\section*{Wrinkling of a stiff film on a deep soft substrate}

\subsection*{Setup and result}

A film of thickness $h$ lies on an elastic half-space $z>0$, with $z$ pointing into the substrate. The film is compressed along $x$ by a strain $\varepsilon>0$, measured from its stress-free length. Nothing varies along $y$, and the strain along $y$ is zero. The deflection $w(x)$ is positive towards the substrate.

Conventions for the moduli:
\begin{itemize}
\item Film: $\bar E_f=\sigma_{xx}/\varepsilon_{xx}$ at $\varepsilon_{yy}=0$, $\sigma_{zz}=0$. For an isotropic film this is $E_f/(1-\nu_f^2)$.
\item Substrate, isotropic: $\bar E_s=E_s/(1-\nu_s^2)=2\mu/(1-\nu_s)$, with shear modulus $\mu$.
\end{itemize}

Shared premises:
\begin{itemize}
\item Both materials are linearly elastic, and the film bends as a thin homogeneous plate.
\item The flat substrate is unstressed.
\item The interface stays closed and transmits normal traction but no shear traction.
\end{itemize}

The wavelength $\ell_c$ and the critical strain $\varepsilon_c$ are
\begin{equation}
\ell_c=2\pi h\left(\frac{\bar E_f}{3\bar E_s}\right)^{1/3},\qquad
\varepsilon_c=\frac14\left(\frac{3\bar E_s}{\bar E_f}\right)^{2/3}.
\label{eq:result}
\end{equation}

\subsection*{Route 1: balance of forces}

\textbf{Substrate.} Press on its surface with $p(x)=p_0\cos kx$, $k>0$. Take the Airy function
\begin{equation}
\phi=\frac{p_0}{k^2}(1+kz)e^{-kz}\cos kx ,
\end{equation}
with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$, $\sigma_{xz}=-\partial_x\partial_z\phi$. It is biharmonic and decays with depth. The stresses are
\begin{equation}
\sigma_{zz}=-p_0(1+kz)e^{-kz}\cos kx,\qquad
\sigma_{xx}=-p_0(1-kz)e^{-kz}\cos kx,
\end{equation}
\begin{equation}
\sigma_{xz}=-p_0\,kz\,e^{-kz}\sin kx .
\end{equation}
At $z=0$ the shear traction vanishes and $\sigma_{zz}=-p$, as required.

In plane strain,
\begin{equation}
\varepsilon_{zz}=\frac{1}{\bar E_s}\left(\sigma_{zz}-\frac{\nu_s}{1-\nu_s}\sigma_{xx}\right).
\end{equation}
Set the displacement to zero at great depth. The surface displacement is then $-\int_0^\infty\varepsilon_{zz}\,dz$. Since
\begin{equation}
\int_0^\infty(1+kz)e^{-kz}dz=\frac2k,\qquad
\int_0^\infty(1-kz)e^{-kz}dz=0,
\end{equation}
the term with $\sigma_{xx}$ drops out, and
\begin{equation}
w=\frac{2p_0}{\bar E_s k}\cos kx
\quad\Longrightarrow\quad
p=\frac{\bar E_s k}{2}\,w .
\label{eq:stiff}
\end{equation}

\textbf{Film.} The bending stiffness per unit width is $D=\bar E_f h^3/12$. The compressive force per unit width is $N=\bar E_f h\varepsilon$; a small deflection changes it at second order in $w$. On a curved mid-plane this force acts as a transverse load $-N\,d^2w/dx^2$. The substrate adds the load $-p$. Plate equilibrium reads
\begin{equation}
D\frac{d^4w}{dx^4}+N\frac{d^2w}{dx^2}+p=0 .
\end{equation}
Insert $w=A\cos kx$ and (\ref{eq:stiff}). For $A\neq0$,
\begin{equation}
N(k)=Dk^2+\frac{\bar E_s}{2k}.
\label{eq:N}
\end{equation}

\textbf{Lowest load.} As $N$ rises from zero, the first wrinkled equilibrium appears at the minimum of $N(k)$. The second derivative $2D+\bar E_s/k^3$ is positive, so there is one minimum, at $2Dk=\bar E_s/(2k^2)$:
\begin{equation}
k_c^3=\frac{\bar E_s}{4D}=\frac{3\bar E_s}{\bar E_f h^3}.
\end{equation}
This gives $\ell_c=2\pi/k_c$ as in (\ref{eq:result}). From the condition for the minimum, $\bar E_s/(2k_c)=2Dk_c^2$, so $N_c=3Dk_c^2$ and
\begin{equation}
\varepsilon_c=\frac{N_c}{\bar E_f h}=\frac{(k_ch)^2}{4}
=\frac14\left(\frac{3\bar E_s}{\bar E_f}\right)^{2/3}.
\end{equation}
Bending supplies one third of the critical force, the substrate two thirds.

\subsection*{Route 2: energy and completed squares}

This route uses neither the stress function nor the plate equation. It compares the energy of the wrinkled state with that of the flat state at fixed mean length.

\textbf{Substrate.} Let $s=kz$ and
\begin{equation}
u_x=U(s)\sin kx,\qquad u_z=W(s)\cos kx,\qquad W(0)=A,
\end{equation}
with $U,W\to0$ at depth and $U(0)$ free. Let $M$ be the modulus for uniaxial strain. The energy density is
\begin{equation}
\tfrac12\left[M(\varepsilon_{xx}^2+\varepsilon_{zz}^2)
+2(M-2\mu)\varepsilon_{xx}\varepsilon_{zz}+\mu\gamma_{xz}^2\right].
\end{equation}
The strains are $\varepsilon_{xx}=kU\cos kx$, $\varepsilon_{zz}=kW'\cos kx$ and $\gamma_{xz}=k(U'-W)\sin kx$, where a prime means $d/ds$. Averaging over $x$ gives the energy per area
\begin{equation}
\Pi_s=\frac k4\int_0^\infty F\,ds,
\end{equation}
\begin{equation}
F=M(U^2+W'^2)+2(M-2\mu)UW'+\mu(U'-W)^2 .
\end{equation}
Define
\begin{equation}
q=\frac{M-\mu}{M+\mu}=\frac{1}{3-4\nu_s},\qquad
M=\mu\,\frac{1+q}{1-q}.
\end{equation}
Expanding both sides confirms the identity
\begin{equation}
F=M\left[W'+qU+(1-q)W\right]^2+\mu\left[U'+(1+q)U-qW\right]^2-\mu\frac{dB}{ds},
\end{equation}
\begin{equation}
B=(1+q)(U^2+W^2)+2(1-q)UW .
\end{equation}
Since $B$ vanishes at depth, $\int_0^\infty F\,ds\ge\mu B(0)$.

Equality needs both squares to vanish. The resulting linear equations have the solution
\begin{equation}
W=[W(0)+qs\,\Delta]e^{-s},\quad U=[U(0)+qs\,\Delta]e^{-s},\quad \Delta=W(0)-U(0).
\end{equation}
It decays for any surface values, so the bound is reached. Minimising $B(0)$ over the free value $U(0)$ gives $U(0)=-A(1-q)/(1+q)$ and
\begin{equation}
\min\int_0^\infty F\,ds=\frac{4q}{1+q}\,\mu A^2
=\frac{\mu A^2}{1-\nu_s}=\frac{\bar E_sA^2}{2},
\qquad
\Pi_s=\frac{\bar E_s kA^2}{8}.
\label{eq:Us}
\end{equation}

\textbf{Film.} For $w=A\cos kx$, the wrinkled mid-plane takes up the mean strain $\langle(dw/dx)^2/2\rangle=k^2A^2/4$. At fixed mean strain, the stretching energy is lowest when the strain is uniform. The sliding interface permits the tangential displacement that makes it so. Bending adds $\tfrac D2\langle(d^2w/dx^2)^2\rangle=Dk^4A^2/4$. The total is
\begin{equation}
\Pi=\frac{\bar E_fh}{2}\left(\varepsilon-\frac{k^2A^2}{4}\right)^2
+\frac{\bar E_fh^3k^4A^2}{48}+\frac{\bar E_skA^2}{8}.
\end{equation}
With $a=k^2A^2/4$ and $\kappa=kh$, the change from the flat state is
\begin{equation}
\Pi-\Pi_{\rm flat}=\frac{\bar E_fh}{2}\left[a^2-2a(\varepsilon-\varepsilon_\kappa)\right],
\qquad
\varepsilon_\kappa=\frac{\kappa^2}{12}+\frac{\bar E_s}{2\bar E_f\kappa}.
\end{equation}
A small wrinkle lowers the energy precisely when $\varepsilon>\varepsilon_\kappa$.

\textbf{Lowest threshold, without calculus.} Split the last term into two equal parts and apply the inequality of arithmetic and geometric means:
\begin{equation}
\varepsilon_\kappa=\frac{\kappa^2}{12}+\frac{\bar E_s}{4\bar E_f\kappa}+\frac{\bar E_s}{4\bar E_f\kappa}
\ge3\left(\frac{\bar E_s^2}{192\,\bar E_f^2}\right)^{1/3}
=\frac14\left(\frac{3\bar E_s}{\bar E_f}\right)^{2/3}.
\end{equation}
Equality holds when the three terms are equal, that is at $\kappa^3=3\bar E_s/\bar E_f$. Both parts of (\ref{eq:result}) follow.

\subsection*{What each route assumes}

Both routes use the shared premises above. Beyond them:

\textbf{Route 1} assumes
\begin{itemize}
\item equilibrium linearised in $w$, with $N$ held at its flat-state value;
\item that wrinkling starts at the smallest load with a wrinkled equilibrium. The linear equation leaves $A$ undetermined and does not itself test stability.
\end{itemize}
It admits $\nu_s=1/2$ directly.

\textbf{Route 2} assumes
\begin{itemize}
\item a fixed mean length, so that the ends do no work;
\item the mid-plane strain kept to second order in the slope;
\item a single cosine as the trial deflection;
\item $0\le\nu_s<1/2$, so that $M$ is finite. The value $1/2$ is reached as a limit of (\ref{eq:Us}).
\end{itemize}
It tests stability against each cosine directly.

\textbf{The shear premise.} Route 2 also covers an interface that forbids tangential displacement of the substrate surface. Then $U(0)=0$ and $B(0)=(1+q)A^2$. Relative to (\ref{eq:Us}), the substrate stiffness is multiplied by
\begin{equation}
g=\frac{(1+q)^2}{4q}=\frac{4(1-\nu_s)^2}{3-4\nu_s}.
\label{eq:g}
\end{equation}
At $\nu_s=1/2$, $g=1$: the two interface conditions give the same stiffness.

\subsection*{Aluminium film on a model rubbery polymer}

Take a single-crystal (001) aluminium film with $x$ along [100] and $y$ along [010]. With $\varepsilon_{yy}=0$, the condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-(C_{12}/C_{11})\varepsilon_{xx}$, hence
\begin{equation}
\bar E_f=C_{11}-\frac{C_{12}^2}{C_{11}} .
\end{equation}
The compiled room-temperature values $C_{11}=106.75$ GPa and $C_{12}=60.41$ GPa (Blaschke) give $\bar E_f=72.6$ GPa.

The model substrate has an assumed Young's modulus of 2 MPa and an assumed Poisson ratio of 0.48, so $\bar E_s=2.60$ MPa. For $h=50$ nm:
\begin{itemize}
\item $k_ch=0.0475$;
\item $\ell_c=6.61$ $\mu$m;
\item $\varepsilon_c=0.0565$\,\%;
\item critical compressive stress $\bar E_f\varepsilon_c=41.0$ MPa.
\end{itemize}
Equation (\ref{eq:g}) gives $g=1.0015$ for this substrate. Forbidding tangential displacement therefore multiplies the critical strain by $g^{2/3}=1.0010$. These wrinkling results belong to the model, since they rest on the assumed substrate.

Which wavelength wrinkles first as the compression grows, and why? The plot shows the threshold strain $\varepsilon_\kappa$ and its two parts against the wavelength $2\pi/k$, for the sliding interface with $h=50$ nm, $\bar E_f=72.6$ GPa and $\bar E_s=2.60$ MPa. Bending dominates the threshold at short wavelengths and the substrate at long ones, so their sum has its minimum in between, at $\ell_c=6.61$ $\mu$m, where the substrate part is twice the bending part.

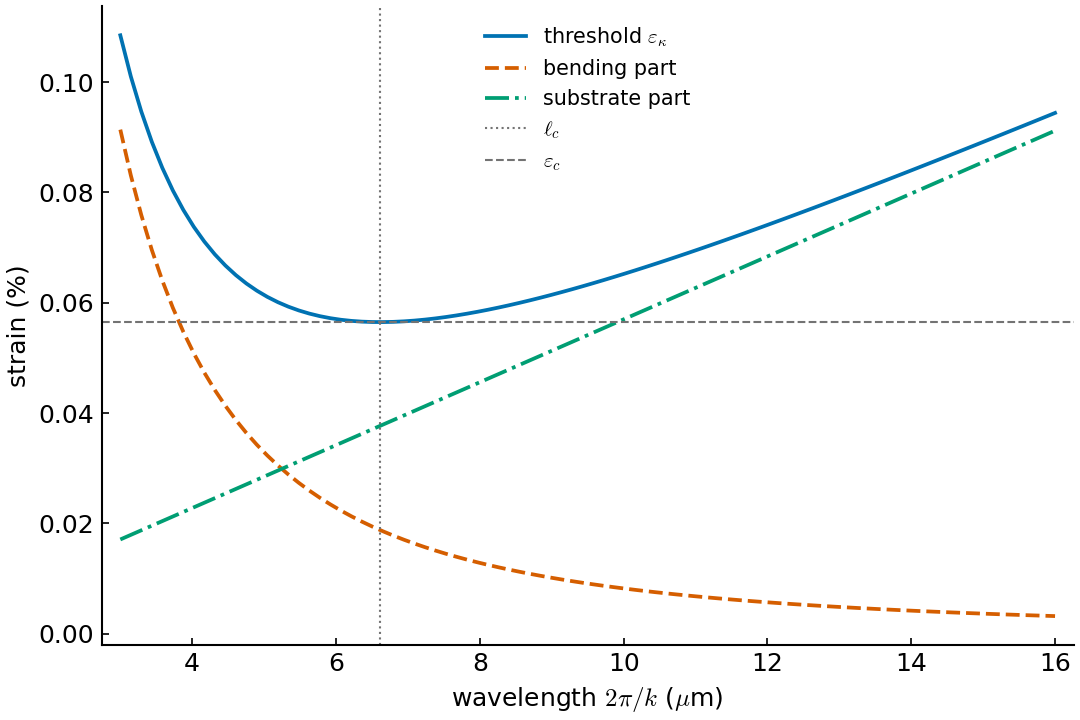

